EFFECTIVE LENGTH AS THE DISTANCE BETWEEN HEAT CENTROIDS

[1] Beside "the pipe"
A model water heat pipe carries Q = 40 W from a chip. Heat enters uniformly over L_e = 30 mm, crosses an adiabatic section L_a = 80 mm and leaves uniformly over L_c = 60 mm. The coordinate x runs from the evaporator end (0) to the condenser end (L). The wick area is A₀ = 10 mm² in both end sections and rA₀, with r = 0.5, in the adiabatic section. Assumed parameters are permeability K = 10⁻¹⁰ m² throughout, viscosity μ = 4 × 10⁻⁴ Pa s, density ρ = 1000 kg/m³ and latent heat h = 2.3 × 10⁶ J/kg.

[2] Beside "the flow"
Let J(x) be the axial heat flow towards +x. The state is steady, the ends are sealed, and vapour carries all of J as latent heat. The liquid therefore returns at the mass rate J/h towards −x. Darcy's law gives the viscous part of the liquid pressure gradient:
dp/dx = μJ/(ρhKA_w).
Below, Δp = p(L) − p(0) denotes this viscous part.

WRONG ATTEMPT (its answer is false)
W1. Δp = (μ/ρh) ∫₀ᴸ J/(KA_w) dx
W2. Δp = (μ/(ρhKA₀)) ∫₀ᴸ J dx
W3. ∫₀ᴸ J dx = Q(x_c − x_e), with centroids x_e = L_e/2 and x_c = L_e + L_a + L_c/2
W4. x_c − x_e = 125 mm, so Δp = 870 Pa (wrong)

[3] Beside W4: the symptom
The adiabatic section carries the full Q through the area rA₀. Its drop alone is μQL_a/(ρhKrA₀) = 1110 Pa, more than the claimed total. Since J ≥ 0, no other section can subtract from it.

[4] Beside W2: the faulty line
KA_w was taken out of the integral, which requires it to be constant along the pipe. Here A_w depends on x. W1 and W3 are sound.

[5] In place of W2: the mended derivation
Let q_e(x) and q_c(x) be the heat input and output per length, each integrating to Q. Then dJ/dx = q_e − q_c and J(0) = J(L) = 0. Define
S(x) = ∫₀ˣ ds/(KA_w(s)).
Integration by parts, with vanishing end terms, gives
∫₀ᴸ J (dS/dx) dx = −∫₀ᴸ S(q_e − q_c) dx = Q(S_c − S_e),
where S_e and S_c are the averages of S weighted by q_e/Q and q_c/Q. Hence
Δp = μQ(S_c − S_e)/(ρh).
For constant KA_w, S = x/(KA_w), and the centroid result follows:
Δp = μQ(x_c − x_e)/(ρhKA_w).

[6] Beside "the flow never reverses"
The integration by parts uses no sign of J, so the end-to-end difference holds even with reversal. The condition J ≥ 0 makes p non-decreasing in x, so that Δp is also the largest viscous pressure difference between any two points of the wick.

[7] Beside the answer: the size of the error
For this pipe
S_e = L_e/(2KA₀),
S_c = (L_e + L_a/r + L_c/2)/(KA₀),
Δp = (μQ/(ρhKA₀)) (L_e/2 + L_a/r + L_c/2) = 1430 Pa.
The length that belongs with KA₀ is 205 mm, not 125 mm. The wrong attempt misses (μQ/(ρhKA₀)) L_a(1/r − 1) = 557 Pa, which is 39.0 % of the model's correct drop.

Where along the pipe does the wrong attempt lose these 557 Pa? The plot shows the viscous part of p(x) − p(0) at Q = 40 W, once for the actual wick with r = 0.5 and once for area A₀ throughout, which is what W2 amounts to. The curves coincide in the evaporator, separate across the adiabatic section and keep a constant distance in the condenser.

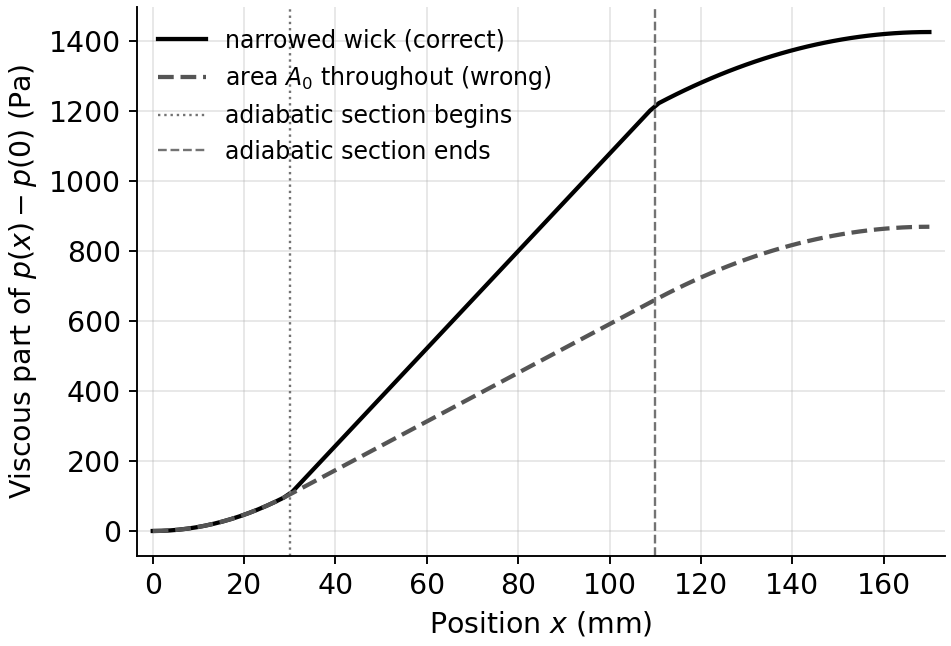

